\section*{Invariance of extended multistate perturbation theory and its failure in MS-CASPT2}

A multistate perturbation theory starts from $d$ orthonormal reference functions $|M\rangle$ taken from a complete active space. They span the model space, whose projector is $P=\sum_M|M\rangle\langle M|$. Orthonormal functions $|a\rangle$, orthogonal to the references, span a finite external space with projector $Q$, and all operators are restricted to the sum of these two spaces. A \emph{mixing} of the references is the replacement
\begin{equation}\label{mix}
|M'\rangle=\sum_N|N\rangle U_{NM},\qquad U^\dagger U=1 .
\end{equation}
It leaves $P$ unchanged. We require the same of $Q$: one external space serves all references and does not depend on their basis.

The orbitals are real, orthonormal and fixed. With spin-summed excitation operators $E_{pq}$, one-electron integrals $t_{pq}$ and two-electron integrals $(pq|rs)$ in charge-density notation, the state-averaged Fock operator is
\begin{equation}\label{fock}
F=\sum_{pq}\Big\{t_{pq}+\sum_{rs}D_{rs}\big[(pq|rs)-\tfrac12(ps|rq)\big]\Big\}E_{pq},\qquad
D_{rs}=\frac1d\sum_M\langle M|E_{rs}|M\rangle .
\end{equation}
The Hamiltonian $H$ and the operator $F$ define the matrices
\begin{equation}
\begin{gathered}
h_{MN}=\langle M|H|N\rangle,\quad W_{aM}=\langle a|H|M\rangle,\quad (H_Q)_{ab}=\langle a|H|b\rangle,\\
f_{MN}=\langle M|F|N\rangle,\quad G_{ab}=\langle a|F|b\rangle .
\end{gathered}
\end{equation}
The eigenvalues of $f$ are $\varphi_\mu$ and those of $G$ are $g_a$. We assume that no $g_a$ equals a $\varphi_\mu$ or a diagonal element $f_{MM}$. A number added to a matrix stands for that multiple of the unit matrix.

\subsection*{Problem 1. A zeroth order that belongs to the space}

Show that a mixing changes neither $F$ nor the zeroth-order Hamiltonian of the extended multistate (XMS) theory,
\begin{equation}\label{h0}
H_0=\sum_{MN}|M\rangle\langle M|F|N\rangle\langle N|+QFQ .
\end{equation}

\paragraph{Solution.} The averaged density is a trace, $D_{rs}=\mathrm{Tr}(PE_{rs})/d$. Since $P$ is unchanged, so is $D$, and by \eqref{fock} so is $F$. The double sum in \eqref{h0} equals $PFP$, so $H_0=PFP+QFQ$ is built from three unchanged operators.

\begin{quote}\emph{Pause and predict.} Does the argument survive if two references enter the average with different weights?\end{quote}

With weights $\omega_1$ and $\omega_2$, the operator $P/d$ is replaced by $\omega_1|1\rangle\langle1|+\omega_2|2\rangle\langle2|$. Building it from references rotated through an angle $\theta$ gives it the element $(\omega_1-\omega_2)\sin\theta\cos\theta$ between the old references, where it had none. Equal weights are therefore a premise of the argument.

\subsection*{Problem 2. The effective Hamiltonian}

Take $H(\lambda)=H_0+\lambda(H-H_0)$. Find the first-order corrections to the references, and a Hermitian $d\times d$ matrix that gives the $d$ energies through second order in $\lambda$.

\paragraph{Solution.} We look for $d$ functions, each a reference plus an external part, whose span is mapped into itself by $H(\lambda)$. With the external coefficients collected in the columns of a matrix $Y$, the condition is
\begin{equation}\label{bloch}
\begin{pmatrix}f+\lambda(h-f)&\lambda W^\dagger\\ \lambda W&G+\lambda(H_Q-G)\end{pmatrix}
\begin{pmatrix}1\\Y\end{pmatrix}=\begin{pmatrix}1\\Y\end{pmatrix}\mathcal H .
\end{equation}
Every eigenvalue of $\mathcal H$ is then an eigenvalue of $H(\lambda)$. The upper row gives $\mathcal H=f+\lambda(h-f)+\lambda W^\dagger Y$. Insert $Y=\lambda T+O(\lambda^2)$ into the lower row and collect the terms linear in $\lambda$:
\begin{equation}\label{syl}
GT-Tf=-W .
\end{equation}
The first-order correction to reference $N$ is $|N^{(1)}\rangle=\sum_a|a\rangle T_{aN}$, and the second-order term of $\mathcal H$ is $(W^\dagger T)_{MN}=\langle M|H|N^{(1)}\rangle$. Through the product $Tf$, the off-diagonal elements of $f$ couple the corrections of different references.

\begin{quote}\emph{Pause and predict.} The matrix $W^\dagger T$ need not be Hermitian. Which property have the $d$ corrected functions lost, and what will restoring it do?\end{quote}

They are no longer orthonormal: their overlap matrix is $S=1+Y^\dagger Y=1+\lambda^2T^\dagger T+O(\lambda^3)$. Multiplying \eqref{bloch} from the left by $(1\;\;Y^\dagger)$ shows that $S\mathcal H$ is Hermitian. Hence $S^{1/2}\mathcal HS^{-1/2}$ is Hermitian too, and it has the eigenvalues of $\mathcal H$. Through second order it differs from $\mathcal H$ by $\tfrac12\lambda^2[T^\dagger T,f]$. Multiply \eqref{syl} by $T^\dagger$ and subtract the adjoint of the resulting equation. The term $T^\dagger GT$ cancels, leaving
\begin{equation}
[T^\dagger T,f]=T^\dagger W-W^\dagger T .
\end{equation}
Adding half of this to $W^\dagger T$ and setting $\lambda=1$ gives
\begin{equation}\label{heff}
H^{\mathrm{eff}}=h+\tfrac12\big(W^\dagger T+T^\dagger W\big).
\end{equation}
Its elements are $\langle M|H|N\rangle$ plus the Hermitian part of $\langle M|H|N^{(1)}\rangle$.

\subsection*{Problem 3. The invariance theorem}

Solve \eqref{syl}, and prove that the eigenvalues of \eqref{heff} are unchanged by every mixing.

\paragraph{Solution.} Choose the external basis to diagonalise $G$, and rotate the references to the basis $|\mu\rangle$ that diagonalises $f$. Equation \eqref{syl} separates into $(g_a-\varphi_\mu)T_{a\mu}=-W_{a\mu}$. No factor $g_a-\varphi_\mu$ vanishes, so the solution exists and is unique, and
\begin{equation}\label{xms}
H^{\mathrm{eff}}_{\mu\nu}=h_{\mu\nu}-\frac12\sum_aW_{a\mu}^*W_{a\nu}\left(\frac1{g_a-\varphi_\mu}+\frac1{g_a-\varphi_\nu}\right).
\end{equation}
The rotated references need not be eigenvectors of $h$, so the off-diagonal $h_{\mu\nu}$ are part of this formula.

Now start from any basis and apply \eqref{mix}. By Problem 1 the operator $F$ stays the same, so
\begin{equation}
h'=U^\dagger hU,\qquad f'=U^\dagger fU,\qquad W'=WU,\qquad G'=G .
\end{equation}

\begin{quote}\emph{Pause and predict.} Guess the new amplitudes $T'$ without solving anything. Which fact makes a successful guess a proof?\end{quote}

The guess is $T'=TU$. Substitution gives
\begin{equation}\label{step}
GTU-TU\,U^\dagger fU=(GT-Tf)U=-WU ,
\end{equation}
so the guess solves the new equation, and by uniqueness it is the solution. Inserting it into \eqref{heff} yields
\begin{equation}\label{inv}
H^{\mathrm{eff}\,\prime}=U^\dagger H^{\mathrm{eff}}U .
\end{equation}
Unitarily similar matrices have the same eigenvalues, which proves the theorem. Formula \eqref{xms} therefore gives the same energies whichever references were supplied, and whichever eigenvectors are chosen for a degenerate $\varphi_\mu$.

\subsection*{Problem 4. Dropping the off-diagonal elements}

In multistate complete-active-space second-order perturbation theory (MS-CASPT2, here MS), the references are eigenvectors of $h$ and the model-space part of $H_0$ is diagonal in them. We take the form with the same state-averaged $F$ and the same external space as before:
\begin{equation}
H_0^{\mathrm{MS}}=\sum_M|M\rangle f_{MM}\langle M|+QFQ .
\end{equation}
Find the amplitudes and the step of the invariance proof that fails.

\paragraph{Solution.} Problem 2 goes through with $f$ replaced by its diagonal part $f^{\mathrm d}$. The zeroth and first orders still add up to $h$, so \eqref{heff} keeps its form. The columns $T_M$ of the amplitude matrix follow from the columns $W_M$ one at a time:
\begin{equation}\label{ms}
T_M=-(G-f_{MM})^{-1}W_M .
\end{equation}
In a basis where $f$ is diagonal, this coincides with XMS.

\begin{quote}\emph{Pause and predict.} Is taking the diagonal and then rotating the same as rotating and then taking the diagonal?\end{quote}

Take two references with $f=\bar\varphi+\delta\,\mathrm{diag}(-1,1)$, where $\delta>0$, and rotate them:
\begin{equation}\label{rot}
|1'\rangle=\cos\theta\,|1\rangle+\sin\theta\,|2\rangle,\qquad |2'\rangle=-\sin\theta\,|1\rangle+\cos\theta\,|2\rangle .
\end{equation}
With $c=\cos2\theta$ and $s=\sin2\theta$,
\begin{equation}\label{tau}
f'=\bar\varphi+\delta\tau,\qquad \tau=\begin{pmatrix}-c&s\\s&c\end{pmatrix},\qquad\tau^2=1 .
\end{equation}
Step \eqref{step} would need $(f')^{\mathrm d}=U^\dagger f^{\mathrm d}U$, but the two sides differ by the off-diagonal element $\delta s$. The model-space part of $H_0^{\mathrm{MS}}$ has two levels $2\delta$ apart at $\theta=0$ and is $\bar\varphi P$ at $\theta=\pi/4$. The angle thus selects the operator about which one expands.

\subsection*{Problem 5. A model with known energies}

Give each reference one external partner, and let
\begin{equation}\label{model}
W=w\,1,\qquad G=f+\Lambda,\qquad H_Q=h+\Lambda ,
\end{equation}
with $w$ real and $\Lambda$ larger than the spread $\Omega=\varphi_{\max}-\varphi_{\min}$. Compare the eigenvalues of $H$ with the XMS and MS results.

\paragraph{Solution.} A change of external basis leaves $W^\dagger T$ unchanged in both theories. We may therefore mix the partners along with the references, and \eqref{model} holds in every reference basis. In the eigenbasis of $h$, with eigenvalues $E_k$, the Hamiltonian splits into $2\times2$ blocks with diagonal elements $E_k$ and $E_k+\Lambda$ and coupling $w$. The lower root of each block is
\begin{equation}\label{full}
E_k+\tfrac12\Big(\Lambda-\sqrt{\Lambda^2+4w^2}\Big)=E_k-\frac{w^2}{\Lambda}+O(w^4/\Lambda^3).
\end{equation}
All $d$ levels move by the same amount, so their gaps are those of $h$.

\begin{quote}\emph{Pause and predict.} Which of the two theories keeps the gaps?\end{quote}

The XMS equation $(f+\Lambda)T-Tf=-w$ is solved by $T=-w/\Lambda$, because a multiple of the unit matrix commutes with $f$. Thus
\begin{equation}\label{xmodel}
H^{\mathrm{eff}}_{\mathrm{XMS}}=h-\frac{w^2}{\Lambda},
\end{equation}
and the gaps are kept. In MS, with $e_M$ the $M$th unit column,
\begin{equation}\label{mscol}
T_M=-w(\Lambda+f-f_{MM})^{-1}e_M .
\end{equation}
Each $f_{MM}$ lies between $\varphi_{\min}$ and $\varphi_{\max}$, so the norm of $f-f_{MM}$ is at most $\Omega$ and the geometric series for the inverse converges. Since $(f-f_{MM})e_M$ is column $M$ of $f-f^{\mathrm d}$, its first two terms give
\begin{equation}\label{first}
H^{\mathrm{eff}}_{\mathrm{MS}}=h-\frac{w^2}{\Lambda}+\frac{w^2}{\Lambda^2}\big(f-f^{\mathrm d}\big)+O(w^2\Omega^2/\Lambda^3).
\end{equation}
The elements dropped from $H_0$ come back as a coupling between the references, although \eqref{full} contains no such coupling.

\subsection*{Problem 6. Energies that depend on an angle}

In the model \eqref{model}, take the two references of Problem 4, with $\Lambda>2\delta$, and let them be degenerate: $h=E_0$. Every rotation \eqref{rot} then gives eigenvectors of $h$, as MS requires. Find $H^{\mathrm{eff}}_{\mathrm{MS}}$ as a function of $\theta$, and its eigenvalues at $\theta=0$ and $\theta=\pi/4$.

\paragraph{Solution.} By \eqref{tau}, the matrix to be inverted in \eqref{mscol} is $\Lambda\pm\delta c+\delta\tau$, with the upper sign for the first column and the lower sign for the second. Because $\tau^2=1$,
\begin{equation}
(\Lambda\pm\delta c+\delta\tau)^{-1}=\frac{\Lambda\pm\delta c-\delta\tau}{N_\pm},\qquad N_\pm=(\Lambda\pm\delta c)^2-\delta^2 .
\end{equation}
Taking the appropriate column of each inverse and symmetrising as in \eqref{heff} gives
\begin{equation}\label{two}
H^{\mathrm{eff}}_{\mathrm{MS}}=h+w^2\begin{pmatrix}-(\Lambda+2\delta c)/N_+&m\\ m&-(\Lambda-2\delta c)/N_-\end{pmatrix},\qquad
m=\frac{\delta s}{2}\Big(\frac1{N_+}+\frac1{N_-}\Big).
\end{equation}
At $\theta=0$ we have $N_\pm=\Lambda(\Lambda\pm2\delta)$ and $m=0$. Both eigenvalues are $E_0-w^2/\Lambda$, as in XMS.

\begin{quote}\emph{Pause and predict.} At $\theta=\pi/4$ the two diagonal elements are equal by symmetry. Does the degeneracy survive?\end{quote}

There $c=0$, $s=1$ and $N_\pm=\Lambda^2-\delta^2$. The off-diagonal element and the eigenvalues are
\begin{equation}\label{eta}
\eta=\frac{w^2\delta}{\Lambda^2-\delta^2},\qquad E_0-\frac{w^2\Lambda}{\Lambda^2-\delta^2}\pm\eta=E_0-\frac{w^2}{\Lambda\pm\delta}.
\end{equation}
For $w\neq0$ the levels are split by $2\eta$. The Hamiltonian, the Fock operator and the model space are the same at both angles, so this counterexample proves that MS energies are not invariant.

\subsection*{Problem 7. Three references for stretched C$_2$}

As a model of C$_2$, place four electrons in a $\sigma_g$ orbital and a pair $\pi_x,\pi_y$ of $\pi_u$ orbitals, outside an axially symmetric closed-shell core. Let the model space be spanned by
\begin{equation}
\Phi_0=\pi_x^2\pi_y^2,\qquad\Phi_x=\sigma_g^2\pi_x^2,\qquad\Phi_y=\sigma_g^2\pi_y^2 .
\end{equation}
Each determinant is a product of pair creators $a^\dagger_{p\alpha}a^\dagger_{p\beta}$, which fixes the phases. Classify the states by symmetry and find $f$ and $h$.

\paragraph{Solution.} The three determinants are closed shells, hence singlets that are totally symmetric in the subgroup $D_{2h}$. Under a rotation about the bond, the two-electron function $\pi_x\pi_x+\pi_y\pi_y$ is unchanged, whereas $\pi_x\pi_x-\pi_y\pi_y$ turns into $\pi_x\pi_y+\pi_y\pi_x$ at twice the rotation angle. Therefore
\begin{equation}
\Sigma_1=\Phi_0,\qquad\Sigma_2=\frac{\Phi_x+\Phi_y}{\sqrt2},\qquad\Delta=\frac{\Phi_x-\Phi_y}{\sqrt2}
\end{equation}
are two $^1\Sigma_g^+$ functions and one component of a $^1\Delta_g$ state.

\begin{quote}\emph{Pause and predict.} Any two of the determinants differ by the replacement of an electron pair. Which of $F$ and $H$ can connect them?\end{quote}

By the Slater--Condon rules the one-electron operator $F$ cannot, and $H$ connects them through an exchange integral. The averaged occupation of each active orbital is $4/3$, so $F$ is axially symmetric. Writing $\varepsilon_p$ for its diagonal orbital elements, we have $\varepsilon_x=\varepsilon_y=\varepsilon_\pi$. Apart from a common core term, $\Phi_0$ has the Fock energy $4\varepsilon_\pi$ and the other two have $2\varepsilon_\sigma+2\varepsilon_\pi$. In the order $\Sigma_1,\Sigma_2,\Delta$,
\begin{equation}\label{fc2}
f=\bar\varphi+\delta\,\mathrm{diag}(-1,1,1),\qquad\delta=\varepsilon_\sigma-\varepsilon_\pi .
\end{equation}

The exchange integral $K_\sigma=(\sigma_g\pi_x|\sigma_g\pi_x)$ couples $\Phi_0$ to each of $\Phi_x$ and $\Phi_y$, and $K_\pi=(\pi_x\pi_y|\pi_x\pi_y)$ couples these two to each other. Thus $\Sigma_1$ and $\Sigma_2$ are coupled by $b=\sqrt2K_\sigma$, and $\Delta$ lies $2K_\pi$ below $\Sigma_2$. At each bond length we take the energy of $\Sigma_1$ as zero. We assume that stretching lowers $\Sigma_2$ linearly, with slope $-\kappa$, and measure the elongation $x$ from the point where it meets $\Sigma_1$:
\begin{equation}\label{hc2}
h=\begin{pmatrix}0&b&0\\b&-\kappa x&0\\0&0&-\kappa x-2K_\pi\end{pmatrix}.
\end{equation}
The assumed parameters, all independent of $x$, are $K_\sigma=0.3$~eV, $K_\pi=0.5$~eV, $\kappa=10$~eV/\AA{} and $\delta=2$~eV. Every number that follows belongs to this model.

\subsection*{Problem 8. Which states cross?}

Call the lower and upper $^1\Sigma_g^+$ eigenstates of \eqref{hc2} X and B$'$, and the $^1\Delta_g$ state B. Find their energies and crossings.

\paragraph{Solution.} Diagonalising the $\Sigma$ block gives
\begin{equation}
E_{\mathrm X,\mathrm B'}=-\frac{\kappa x}{2}\mp\sqrt{\frac{\kappa^2x^2}{4}+b^2},\qquad E_{\mathrm B}=-\kappa x-2K_\pi .
\end{equation}
The states X and B$'$ arise from $\Sigma_1$ and $\Sigma_2$ by the rotation \eqref{rot} through an angle $\theta_0$ with $\tan\theta_0=E_{\mathrm X}/b$. As $x$ increases, $\theta_0$ falls from $0$ towards $-\pi/2$ and passes $-\pi/4$ at $x=0$.

\begin{quote}\emph{Pause and predict.} Both B and B$'$ approach X on stretching. Which of them reaches it?\end{quote}

The gap between X and B$'$ has the minimum $2b=0.849$~eV at $x=0$, so their crossing is avoided. State B meets a $\Sigma$ level when its energy solves the secular equation $E(E+\kappa x)=b^2$. Since $E_{\mathrm B}+\kappa x=-2K_\pi$, there is a single solution:
\begin{equation}
E_c=-\frac{K_\sigma^2}{K_\pi},\qquad x_c=\frac1\kappa\Big(\frac{K_\sigma^2}{K_\pi}-2K_\pi\Big).
\end{equation}
The two $\Sigma$ energies have the product $-b^2$, so a negative root belongs to X. Hence B crosses X at $x_c=-0.0820$~\AA{} and is the lowest state beyond it. At this point $E_{\mathrm B'}=2K_\pi$ and $\tan\theta_0=-K_\sigma/(\sqrt2K_\pi)$, so that $\theta_0=-23.0^\circ$.

\subsection*{Problem 9. The avoided crossing of X and B$'$}

Correlate the model by promoting the pair in one $\sigma$ core orbital $u$ to one empty $\sigma$ orbital $v$ in each reference. Compare XMS and MS along the stretch, using the references X, B and B$'$.

\paragraph{Solution.} The promotion adds $\Lambda=2(\varepsilon_v-\varepsilon_u)$ to each Fock energy. It has the matrix element $w=(uv|uv)$ with its own parent determinant, and none with the other two, from which it differs by four spin orbitals. With the further assumption $H_Q=h+\Lambda$, this is the model \eqref{model}. We assume the constant values $\Lambda=20$~eV and $w=2$~eV, which satisfy $\Lambda>2\delta$.

By \eqref{xmodel}, XMS lowers all three curves by $w^2/\Lambda=200.0$~meV. By \eqref{full}, diagonalising the six-dimensional Hamiltonian lowers them by $198.0$~meV. In both cases the crossing stays at $x_c$ and the avoided crossing keeps its position and its gap.

\begin{quote}\emph{Pause and predict.} For which of the three states does MS agree with XMS?\end{quote}

It agrees for B, which by \eqref{fc2} is an eigenvector of $f$. Between X and B$'$ there is the element $\delta\sin2\theta_0$, which MS drops. Their effective Hamiltonian is \eqref{two} with $\theta=\theta_0$ and $h=\mathrm{diag}(E_{\mathrm X},E_{\mathrm B'})$. Its eigenvalues minus the XMS energies are:
\begin{center}
\begin{tabular}{rrrr}
$x$ (\AA)&$\theta_0$ (degrees)&X (meV)&B$'$ (meV)\\\hline
$-0.2$&$-11.5$&$-0.29$&$-0.34$\\
$-0.1$&$-20.2$&$-0.86$&$-0.86$\\
$0$&$-45.0$&$-2.50$&$-1.54$\\
$0.1$&$-69.8$&$-1.13$&$-0.59$\\
$0.2$&$-78.5$&$-0.40$&$-0.23$
\end{tabular}
\end{center}
Among these points the deviation of X is largest at $x=0$, where the two configurations are equally mixed. There the MS coupling has the magnitude $\eta=20.2$~meV from \eqref{eta}, and the gap is $2\sqrt{b^2+\eta^2}$. Because the references are not degenerate, $\eta$ enters this gap quadratically.

\subsection*{Problem 10. The crossing of B with the ground state}

At $x=x_c$, mix X and B by \eqref{rot} through an angle $\theta$, keeping B$'$ as the third reference. Find the gap $\Gamma$ between the two lowest levels in both theories. Can a rule for choosing $\theta$ at the crossing make the MS energies continuous functions of $h$?

\paragraph{Solution.} For every $\theta$ the mixed functions are eigenvectors of $h$ and are totally symmetric in $D_{2h}$, so neither condition fixes the angle. By \eqref{inv} and \eqref{xmodel}, XMS gives two levels at $E_c-w^2/\Lambda$ and $\Gamma=0$ for all $\theta$.

For MS we need the dropped element. From \eqref{fc2}, $f_{\mathrm{XX}}=\bar\varphi-\delta\cos2\theta_0$, $f_{\mathrm{BB}}=\bar\varphi+\delta$ and $f_{\mathrm{XB}}=0$, so
\begin{equation}
f_{1'2'}=\tfrac12(f_{\mathrm{BB}}-f_{\mathrm{XX}})\sin2\theta=\delta\cos^2\theta_0\,\sin2\theta .
\end{equation}

\begin{quote}\emph{Pause and predict.} Does this element enter the gap quadratically, as the coupling did in Problem 9?\end{quote}

It enters linearly, because in \eqref{first} it couples two degenerate references. The couplings to the separate level B$'$ contribute from second order in $\delta$ on. To first order in $\delta$ the gap is
\begin{equation}
\Gamma_1=\frac{2w^2\delta}{\Lambda^2}\cos^2\theta_0\,|\sin2\theta| .
\end{equation}
Inserting the three columns \eqref{mscol} into \eqref{heff} and diagonalising, without expansion in $\delta$, gives the MS gap $\Gamma$ and the lowest MS level, the latter measured from the XMS energy:
\begin{center}
\begin{tabular}{crrr}
$\theta$&lowest level (meV)&$\Gamma$ (meV)&$\Gamma_1$ (meV)\\\hline
$0$&$-1.1$&$1.1$&$0$\\
$\pi/12$&$-10.0$&$18.1$&$16.9$\\
$\pi/6$&$-17.2$&$30.9$&$29.4$\\
$\pi/4$&$-19.9$&$35.5$&$33.9$
\end{tabular}
\end{center}
The gap at $\theta=0$ is the displacement of X caused by the dropped element between X and B$'$, as in Problem 9.

The mixing angle $\theta$ runs from $0$ to $\pi/2$ in the figure, which shows the gap between the two lowest levels at $x=x_c$ for $\delta=2$~eV, $\Lambda=20$~eV and $w=2$~eV. The MS gap stays close to the first-order result $\Gamma_1\propto|\sin2\theta|$ and peaks at $35.5$~meV for $\theta=\pi/4$. The XMS gap, like the exact gap of the six-dimensional Hamiltonian, is zero at every angle.

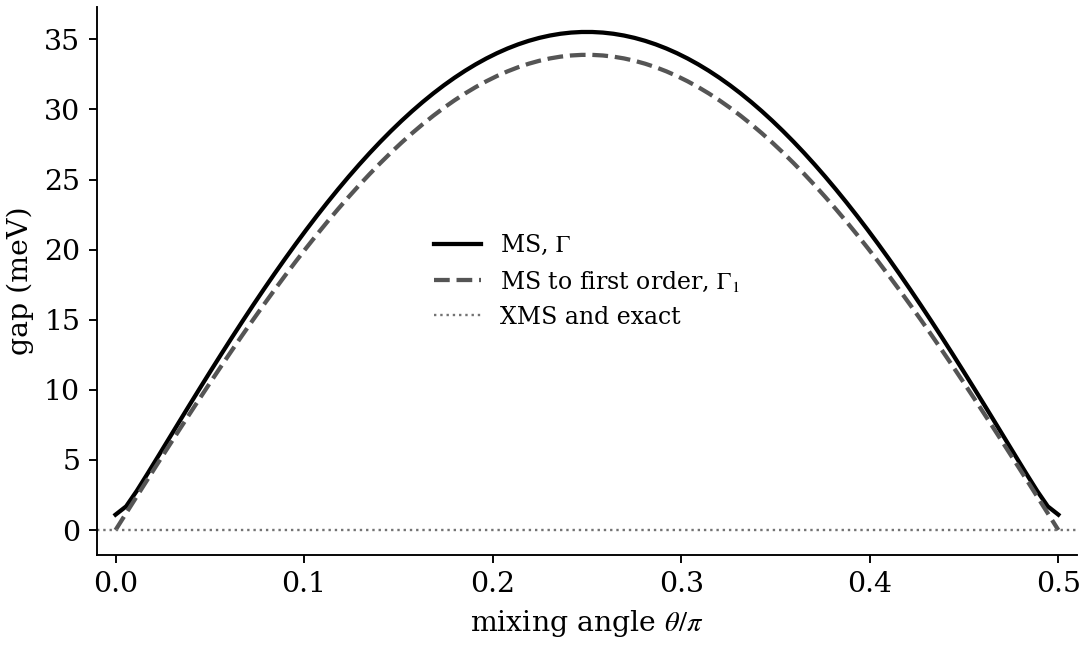

\begin{quote}\emph{Pause and predict.} Lift the degeneracy by a small perturbation, so that the references are fixed, and then let the perturbation vanish. Does the ambiguity disappear?\end{quote}

Choose any $\theta$ and add $\xi\big(|2'\rangle\langle2'|-|1'\rangle\langle1'|\big)$ to $h$, keeping $f$ and the form \eqref{model}. For small $\xi\neq0$ the eigenvectors of $h$ are the references at this $\theta$. The XMS gap and the gap of the six-dimensional Hamiltonian both equal $2|\xi|$ and vanish with $\xi$. The MS amplitudes \eqref{mscol} do not contain $\xi$, so the MS gap tends to $\Gamma(\theta)$. The same limiting matrix $h$ is thus reached with different limiting energies, and no choice of $\theta$ at the crossing can make them continuous.

In this model of stretched C$_2$, keeping the whole of $PFP$ in $H_0$ leaves B and X degenerate at $x_c$ for every mixing of the references. Dropping its off-diagonal elements splits them by an amount that takes every value from $1.1$ to $35.5$~meV as the mixing angle runs from $0$ to $\pi/4$.